# Effective operators after elimination of decaying excited states

When slowly evolving stable states are coupled weakly to states that decay, as specified by the premises P1 to P4 below, the stable states obey, to leading order in the coupling, a Lindblad equation of their own. Its Hamiltonian and jump operators follow from one matrix inversion in the excited subspace.

## Statement

### Premises and conventions

We set $\hbar=1$, so that energies are angular frequencies. The operator norm is $\|X\|$ and the trace norm is $\|X\|_1$. The Hilbert space has finite dimension and is the orthogonal sum of a ground subspace and an excited subspace, with projectors $P_g$ and $P_e$. A state counts as a ground state if it does not decay in the model, whatever its energy. An operator defined on one subspace is extended by zero to the other.

**P1. Dynamics.** In a suitable rotating frame the density operator obeys a Lindblad equation with time-independent operators,

$$\dot\rho=\mathcal L\rho=-i[H,\rho]+\sum_k\Big(L_k\rho L_k^\dagger-\tfrac12\{L_k^\dagger L_k,\rho\}\Big).\tag{1}$$

The Hamiltonian is split into blocks, $H=H_g+H_e+V_++V_-$. Here $H_g=P_gHP_g$ and $H_e=P_eHP_e$, the excitation is $V_+=P_eHP_g$, and the de-excitation is $V_-=V_+^\dagger$.

**P2. Decay.** Every jump leads from the excited to the ground subspace, $L_k=P_gL_kP_e$. The decay operator $\Gamma=\sum_kL_k^\dagger L_k$ is positive definite on the excited subspace, with smallest eigenvalue $\gamma_{\min}>0$.

**P3. Initial state.** The state $\rho(0)$ lies in the ground subspace.

**P4. Weak excitation and slow ground states.** With $H_e$ and the $L_k$ held fixed, $V_+$ is proportional to a small parameter $\varepsilon$, and $H_g$ is proportional to $\varepsilon^2$ or vanishes.

The condition on $H_g$ places the zero of energy at the ground states. Hence $H_e$ contains the excited-state energies measured from the ground states in the rotating frame.

### Effective operators

Define the non-Hermitian Hamiltonian of the excited subspace,

$$H_{\rm NH}=H_e-\frac i2\sum_kL_k^\dagger L_k ,\tag{2}$$

and let $H_{\rm NH}^{-1}$ be its inverse within that subspace. The effective operators of Reiter and Sørensen are

$$H_{\rm eff}=H_g-\tfrac12V_-\Big[H_{\rm NH}^{-1}+\big(H_{\rm NH}^{-1}\big)^\dagger\Big]V_+,\qquad L_{{\rm eff},k}=L_kH_{\rm NH}^{-1}V_+ .\tag{3}$$

They act within the ground subspace. Let $r(t)$ be the solution of

$$\dot r=\mathcal L_{\rm eff}\,r=-i[H_{\rm eff},r]+\sum_k\Big(L_{{\rm eff},k}\,r\,L_{{\rm eff},k}^\dagger-\tfrac12\{L_{{\rm eff},k}^\dagger L_{{\rm eff},k},r\}\Big)\tag{4}$$

with $r(0)=\rho(0)$. Under P1 to P3, for $t\ge0$,

$$\|\rho(t)-r(t)\|_1\le 2a(2+a)+2a(5+2a)\,mt,\tag{5}$$

where

$$a=\|H_{\rm NH}^{-1}V_+\|,\qquad m=\|H_g-V_-H_{\rm NH}^{-1}V_+\|.$$

Under P4, $a$ is proportional to $\varepsilon$, while $m$ and $\mathcal L_{\rm eff}$ are proportional to $\varepsilon^2$. The effective state therefore evolves on the time scale $\varepsilon^{-2}$. For any fixed $T$, its error on the interval $0\le t\le T/\varepsilon^2$ is at most of order $\varepsilon$.

### One excited level

Let one ground state $|1\rangle$ be coupled to one excited state $|e\rangle$ by $V_+=\tfrac12\Omega|e\rangle\langle1|$, with real Rabi frequency $\Omega>0$. Let $H_g=0$, and let $|e\rangle$ have energy $\Delta$ in the rotating frame and total population decay rate $\gamma$. Then $|1\rangle$ acquires the energy shift $\delta$ and undergoes jumps at the total rate $R$:

$$\delta=-\frac{\Omega^2\Delta}{4\Delta^2+\gamma^2},\qquad R=\frac{\gamma\,\Omega^2}{4\Delta^2+\gamma^2}.\tag{6}$$

For a laser of frequency $\omega_L$ and level energies $\omega_1$ and $\omega_e$, the sign convention is $\Delta=\omega_e-\omega_1-\omega_L$. A laser tuned below the resonance has $\Delta>0$ and lowers the state $|1\rangle$.

## Proof

Throughout the proof we abbreviate

$$K=H_{\rm NH},\qquad A=K^{-1}V_+,\qquad M_{\rm eff}=H_g-V_-A ,$$

so that $a=\|A\|$ and $m=\|M_{\rm eff}\|$. The operator $A$ maps ground states to excited states. It satisfies $KA=V_+$ and, by taking the adjoint, $A^\dagger K^\dagger=V_-$.

### Step 1. The inverse exists

Let $\psi$ be a unit vector in the excited subspace. Since $H_e$ is Hermitian, the imaginary part of $\langle\psi|K|\psi\rangle$ is $-\tfrac12\langle\psi|\Gamma|\psi\rangle$. The Cauchy–Schwarz inequality and P2 give

$$\|K\psi\|\ge|\langle\psi|K|\psi\rangle|\ge\tfrac12\gamma_{\min}.$$

Thus $K$ has no null vector in the excited subspace and is invertible there, with $\|K^{-1}\|\le2/\gamma_{\min}$. It follows that $a\le2\|V_+\|/\gamma_{\min}$. An excitation that is weak compared with the slowest decay makes $a$ small for any $H_e$, including resonance.

For $\psi(t)=e^{-iKt}\psi$ we have

$$\frac{d}{dt}\|\psi(t)\|^2=-\langle\psi(t)|\Gamma|\psi(t)\rangle\le-\gamma_{\min}\|\psi(t)\|^2 .$$

On the excited subspace, therefore, $\|e^{-iKt}\|\le e^{-\gamma_{\min}t/2}$.

### Step 2. Block equations

Absorb the anticommutator of (1) into the operator

$$M=H-\tfrac i2\Gamma=H_g+K+V_++V_- .$$

The Liouvillian becomes

$$\mathcal L\rho=-i\big(M\rho-\rho M^\dagger\big)+\sum_kL_k\rho L_k^\dagger .\tag{7}$$

Write $\rho_g=P_g\rho P_g$, $\rho_e=P_e\rho P_e$ and $\sigma=P_e\rho P_g$. By P2, the last sum in (7) depends on $\rho_e$ alone and lies in the ground block. Projecting (7) from the left and from the right gives

$$\dot\rho_g=-i[H_g,\rho_g]-i\big(V_-\sigma-\sigma^\dagger V_+\big)+\sum_kL_k\rho_eL_k^\dagger,\tag{8a}$$

$$\dot\sigma=-iK\sigma+i\sigma H_g-iV_+\rho_g+i\rho_eV_+,\tag{8b}$$

$$\dot\rho_e=-i\big(K\rho_e-\rho_eK^\dagger\big)-i\big(V_+\sigma^\dagger-\sigma V_-\big).\tag{8c}$$

### Step 3. The excited blocks follow the ground block

Hold $\rho_g$ fixed and seek a stationary solution of (8b) and (8c) with $\sigma$ of order $\varepsilon$ and $\rho_e$ of order $\varepsilon^2$. By P4, the terms $\sigma H_g$ and $\rho_eV_+$ are then of order $\varepsilon^3$. At first order, (8b) reduces to $K\sigma=-V_+\rho_g$, with the solution

$$\sigma=-A\rho_g .\tag{9}$$

With this coherence the stationary form of (8c) is

$$K\rho_e-\rho_eK^\dagger=V_+\rho_gA^\dagger-A\rho_gV_- .$$

Because $KA=V_+$ and $A^\dagger K^\dagger=V_-$, it is solved by

$$\rho_e=A\rho_gA^\dagger .\tag{10}$$

The difference $Y$ of two solutions would satisfy $KY=YK^\dagger$, and hence $Y=e^{-iKt}Ye^{iK^\dagger t}$ for all $t$. By Step 1 the right side tends to zero as $t\to\infty$, so the solution is unique.

The four blocks combine into one product:

$$\rho_g+\sigma+\sigma^\dagger+\rho_e=W\rho_gW^\dagger,\qquad W=P_g-A .\tag{11}$$

The operator $W$ attaches to each ground state $\psi$ the excited amplitude $-A\psi$. The truncation made in this step serves to select $W$. Steps 5 and 6 bound the resulting error without any truncation.

### Step 4. The ground-block equation has Lindblad form

Insert (9) and (10) into (8a). The coupling term becomes $-i(-V_-A\rho_g+\rho_gA^\dagger V_+)$ and combines with the commutator. The jump term contains the products $L_kA$, which are the operators $L_{{\rm eff},k}$ of (3). Writing $r$ for the solution of the resulting closed equation, we obtain

$$\dot r=-i\big(M_{\rm eff}\,r-rM_{\rm eff}^\dagger\big)+\sum_kL_{{\rm eff},k}\,r\,L_{{\rm eff},k}^\dagger .\tag{12}$$

The Hermitian part of $M_{\rm eff}$ is

$$\tfrac12\big(M_{\rm eff}+M_{\rm eff}^\dagger\big)=H_g-\tfrac12\big(V_-A+A^\dagger V_+\big)=H_{\rm eff}.$$

For the anti-Hermitian part, use $\Gamma=i(K-K^\dagger)$, which follows from (2):

$$\sum_kL_{{\rm eff},k}^\dagger L_{{\rm eff},k}=A^\dagger\Gamma A=i\big(A^\dagger V_+-V_-A\big)=i\big(M_{\rm eff}-M_{\rm eff}^\dagger\big).\tag{13}$$

The two parts together give

$$M_{\rm eff}=H_{\rm eff}-\frac i2\sum_kL_{{\rm eff},k}^\dagger L_{{\rm eff},k},$$

and substitution into (12) yields (4). Identity (13) states that the probability removed by the non-Hermitian evolution equals the probability returned by the jumps.

By the theorem of Gorini, Kossakowski, Sudarshan and Lindblad, a time-independent generator of this form produces completely positive, trace-preserving maps for $t\ge0$. Hence $r(t)$ is a density operator, as is $\rho(t)$.

### Step 5. The residual

Define the map $\mathcal Tr=WrW^\dagger$ for operators $r$ on the ground subspace. We compare two orders of operation: $\mathcal T$ followed by $\mathcal L$, and $\mathcal L_{\rm eff}$ followed by $\mathcal T$.

The block structure gives $MP_g=H_g+V_+$ and $MA=KA+V_-A=V_++V_-A$. It also gives $L_kP_g=0$. Therefore

$$MW=M_{\rm eff},\qquad L_kW=-L_{{\rm eff},k}.$$

Applying (7) to $WrW^\dagger$, we find

$$\mathcal L\mathcal Tr=-i\big(M_{\rm eff}\,rW^\dagger-WrM_{\rm eff}^\dagger\big)+\sum_kL_{{\rm eff},k}\,r\,L_{{\rm eff},k}^\dagger .$$

With $W=P_g-A$, the terms that contain $P_g$ join the sum to reproduce (12), so that

$$\mathcal L\mathcal Tr=\mathcal L_{\rm eff}\,r+i\big(M_{\rm eff}\,rA^\dagger-ArM_{\rm eff}^\dagger\big).\tag{14}$$

The residual $\mathcal D=\mathcal L\mathcal T-\mathcal T\mathcal L_{\rm eff}$ is thus

$$\mathcal Dr=i\big(M_{\rm eff}\,rA^\dagger-ArM_{\rm eff}^\dagger\big)-(\mathcal T-1)\mathcal L_{\rm eff}\,r .\tag{15}$$

To bound it we use the triangle inequality and $\|BXC\|_1\le\|B\|\,\|X\|_1\|C\|$. For any ground-subspace operator $X$,

$$(\mathcal T-1)X=-AX-XA^\dagger+AXA^\dagger,\qquad\|(\mathcal T-1)X\|_1\le a(2+a)\|X\|_1 .\tag{16}$$

Now let $r$ be a density operator, so that $\|r\|_1=1$. The first term of (12) has trace norm at most $2m$. The jump term is a positive operator, so its trace norm equals its trace, which by (13) is at most $2m$. Hence $\|\mathcal L_{\rm eff}\,r\|_1\le4m$. The first term of (15) has trace norm at most $2am$, and altogether

$$\|\mathcal Dr\|_1\le2am+4m\,a(2+a)=2a(5+2a)\,m .\tag{17}$$

Under P4 the residual is of order $\varepsilon^3$, one order higher than the effective generator.

### Step 6. The error bound

The full evolution does not increase the trace norm of a Hermitian operator $X$. To see this, write $X=X_+-X_-$ with positive parts of orthogonal support. The map $e^{\mathcal Lt}$ keeps both parts positive and preserves their traces, so

$$\|e^{\mathcal Lt}X\|_1\le\operatorname{tr}X_++\operatorname{tr}X_-=\|X\|_1 .$$

Next, the product rule and (4) give

$$\frac{d}{ds}\Big[e^{\mathcal L(t-s)}\mathcal Tr(s)\Big]=-e^{\mathcal L(t-s)}\mathcal Dr(s).$$

Integration from $s=0$ to $s=t$ gives

$$e^{\mathcal Lt}\mathcal Tr(0)-\mathcal Tr(t)=\int_0^te^{\mathcal L(t-s)}\mathcal Dr(s)\,ds .$$

By P3, $\rho(t)=e^{\mathcal Lt}r(0)$. Adding and subtracting the two terms on the left of the last equation, we obtain

$$\rho(t)-r(t)=-e^{\mathcal Lt}(\mathcal T-1)r(0)+(\mathcal T-1)r(t)+\int_0^te^{\mathcal L(t-s)}\mathcal Dr(s)\,ds .$$

Each operator on which an exponential acts here is Hermitian. By (16), each of the first two terms has trace norm at most $a(2+a)$. By (17), the integral has trace norm at most $2a(5+2a)mt$. The sum of these three bounds is (5), which completes the proof.

## One excited level with several decay channels

### Shift and rates

Take ground states $|1\rangle,\dots,|n\rangle$ and one excited state, with

$$H_g=0,\qquad H_e=\Delta|e\rangle\langle e|,\qquad V_+=\tfrac12\Omega|e\rangle\langle1|,\qquad L_k=\sqrt{\gamma_k}\,|k\rangle\langle e| .$$

The coupling is taken in rotating-wave form. The choice $H_g=0$ corresponds to a frame in which each ground state rotates at its own frequency. Each $L_k$ connects a single pair of levels, so the change of frame multiplies it by a phase, which cancels in (1).

With $\gamma=\sum_k\gamma_k$, the operator $K$ is the number $\Delta-i\gamma/2$ on the excited state. Hence

$$A=\frac{\Omega}{2\Delta-i\gamma}|e\rangle\langle1|,\qquad a^2=\frac{\Omega^2}{4\Delta^2+\gamma^2}.$$

The real part of $1/(2\Delta-i\gamma)$ is $2\Delta/(4\Delta^2+\gamma^2)$, so (3) becomes

$$H_{\rm eff}=-a^2\Delta\,|1\rangle\langle1|,\qquad L_{{\rm eff},k}=\frac{\sqrt{\gamma_k}\,\Omega}{2\Delta-i\gamma}|k\rangle\langle1| .$$

The shift is $\delta=-a^2\Delta$. Channel $k$ has the rate $\gamma_ka^2$, and these rates add up to $R=\gamma a^2$. This proves (6). The remaining constant of the error bound is $m=|\delta-iR/2|=a\Omega/2$.

Let $\beta=\gamma_1/\gamma<1$ be the fraction of decays that return to $|1\rangle$. For $k\ne1$, equation (4) gives

$$\dot r_{11}=-\kappa\,r_{11},\qquad\dot r_{kk}=\gamma_ka^2r_{11},\qquad\dot r_{1k}=-\big(i\delta+\tfrac12R\big)r_{1k},\qquad\kappa=(1-\beta)R .\tag{18}$$

The returning channel has a jump operator proportional to $|1\rangle\langle1|$. It contributes to the damping of the coherences but moves no population, so the pumping rate $\kappa$ contains the factor $1-\beta$.

Starting from $|1\rangle$, the population is $r_{11}=e^{-\kappa t}$. The fraction that ends in $|k\rangle$ is $\gamma_ka^2/\kappa=\gamma_k/(\gamma-\gamma_1)$. The mean number of jumps is $\int_0^\infty Rr_{11}\,dt=1/(1-\beta)$.

### Comparison with the slow eigenvalue of the full Liouvillian

Put $p=\rho_{11}$, $q=\rho_{ee}$ and $\rho_{e1}=x+iy$. Equations (8a) to (8c) close on these four real variables:

$$\begin{aligned}\dot p&=\beta\gamma q+\Omega y,&\dot q&=-\gamma q-\Omega y,\\ \dot x&=-\tfrac12\gamma x+\Delta y,&\dot y&=-\Delta x-\tfrac12\gamma y-\tfrac12\Omega(p-q).\end{aligned}\tag{19}$$

The other ground states fill according to $\dot\rho_{kk}=\gamma_kq$. For a start in $|1\rangle$ they therefore hold the populations $(1-p-q)\gamma_k/(\gamma-\gamma_1)$, and their coherences remain zero.

Consider a mode of (19) proportional to $e^{-\lambda t}$. Eliminating $x$ between the last two equations gives

$$\Omega y=-w\,(p-q),\qquad w=\frac{\Omega^2(\gamma-2\lambda)}{(\gamma-2\lambda)^2+4\Delta^2}.$$

The equation for $q$ becomes $(\gamma-\lambda)q=w(p-q)$. The sum of the equations for $p$ and $q$ becomes $\lambda(p+q)=(1-\beta)\gamma q$. These two have a nonzero solution if $\lambda(\gamma-\lambda+2w)=(1-\beta)\gamma w$. Clearing the denominator of $w$ gives the characteristic equation

$$\lambda(\gamma-\lambda)\big[(\gamma-2\lambda)^2+4\Delta^2\big]+\Omega^2(\gamma-2\lambda)\big[2\lambda-(1-\beta)\gamma\big]=0 .\tag{20}$$

At $\Omega=0$ its roots are $0$, $\gamma$ and $\gamma/2\pm i\Delta$. The root at zero is simple, so by the implicit function theorem it continues as a power series in $\Omega^2$.

Write $N=4\Delta^2+\gamma^2$, so that $\Omega^2=a^2N$, and insert $\lambda=\lambda_1a^2+\lambda_2a^4+\dots$ into (20). The terms of order $a^2$ give $\lambda_1=(1-\beta)\gamma$. The terms of order $a^4$ give

$$\gamma N\lambda_2-\lambda_1^2(N+4\gamma^2)+2N\lambda_1(\gamma+\lambda_1)=0 .$$

Since $\lambda_1a^2=\kappa$, the slow decay rate of the full equation is

$$\lambda=\kappa\big[1+Ca^2+O(a^4)\big],\qquad C=(1-\beta)\,\frac{3\gamma^2-4\Delta^2}{\gamma^2+4\Delta^2}-2 .\tag{21}$$

The effective equation thus gives the pumping rate with a relative error of order $a^2$, while the bound (5) on the whole state is of order $a$ for times $t\le1/m$.

## Illustration: quenching the D₅/₂ level of Ca⁺

Light at 854 nm empties the $D_{5/2}$ level by coupling it to a decaying level. We treat a model ion with four states labelled after levels of Ca⁺, each taken as a single state without magnetic sublevels. The driven state $|1\rangle$ is $D_{5/2}$ and the excited state $|e\rangle$ is $P_{3/2}$. The states $S_{1/2}$ and $D_{3/2}$ are not driven. Both $D$ states and the $S$ state are taken as stable, so these three span the ground subspace.

The assumed decay rate is $\gamma/2\pi$ = 20 MHz. The assumed branching fractions are $\beta$ = 0.06 back to $D_{5/2}$ and 0.01 to $D_{3/2}$, which leaves 0.93 for $S_{1/2}$. The assumed Rabi frequency is $\Omega/2\pi$ = 0.5 MHz. All results below are those of this model.

The table lists the shift and the jump rate from (6) and the quenching time $1/\kappa$ from (18). Its last two columns compare the slow root $\lambda$ of (20), found numerically, with the expansion (21).

| $\Delta/2\pi$ (MHz) | $a$ | $\delta/2\pi$ (kHz) | $R$ (s⁻¹) | $1/\kappa$ (μs) | $\lambda/\kappa-1$ | $Ca^2$ |
|---|---|---|---|---|---|---|
| 0 | 0.0250 | 0 | 7.85 × 10⁴ | 13.5 | 5.13 × 10⁻⁴ | 5.13 × 10⁻⁴ |
| 10 | 0.0177 | −3.12 | 3.93 × 10⁴ | 27.1 | −3.31 × 10⁻⁴ | −3.31 × 10⁻⁴ |
| 30 | 0.00791 | −1.88 | 7850 | 135 | −1.60 × 10⁻⁴ | −1.60 × 10⁻⁴ |

At all three detunings the effective pumping rate differs from the slow root by less than one part in a thousand. The second row has $\Delta=\gamma/2$, where the jump rate is half its resonant value.

Compared with the slow root $\lambda$ of (20), the effective rate $\kappa$ is accurate as long as $\Omega\ll\gamma$, as the figure shows on resonance, where $a=\Omega/\gamma$, for $\gamma/2\pi$ = 20 MHz and $\beta$ = 0.06. With stronger driving, $\lambda$ first rises above $\kappa$, as the expansion (21) predicts. Once $\Omega$ is comparable to $\gamma$, the slow root levels off, while $\kappa$ keeps growing as $\Omega^2$ and both approximations fail.

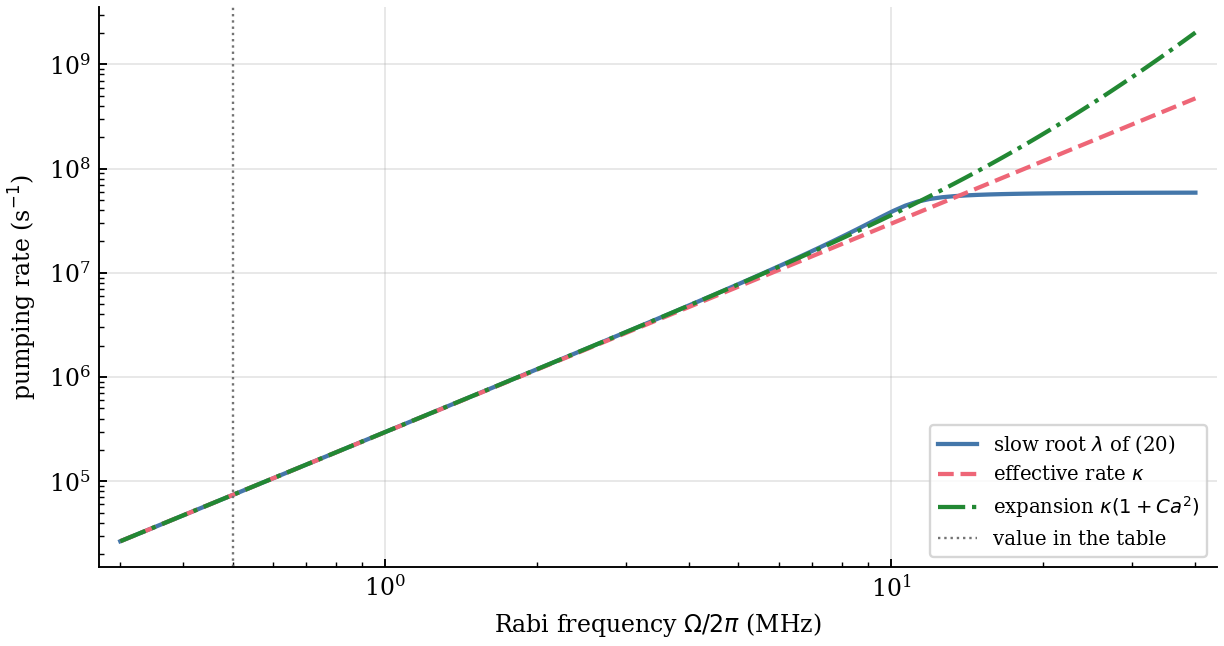

On resonance, the effective equation brings the $D_{5/2}$ population down to a fraction 0.001 in 93.6 μs. The ion emits on average 1.06 photons before it is quenched. It ends in $S_{1/2}$ with probability 0.989 and in $D_{3/2}$ with probability 0.0106; these probabilities do not depend on $\Omega$ or $\Delta$.

To compare the states themselves, start in $D_{5/2}$ on resonance and take $t=1/\kappa$. The matrix exponential of the linear system (19) gives $p$ = 0.36811, and the effective equation gives $r_{11}=e^{-1}$ = 0.36788. The distance $\|\rho-r\|_1$ is 0.0189, below the value 0.236 of the bound (5). Most of this distance comes from the optical coherence, which $r$ does not contain and which has $2|\rho_{e1}|$ = 0.0184. Equation (9) recovers that coherence from the effective solution as $2a\,r_{11}$ = 0.0184.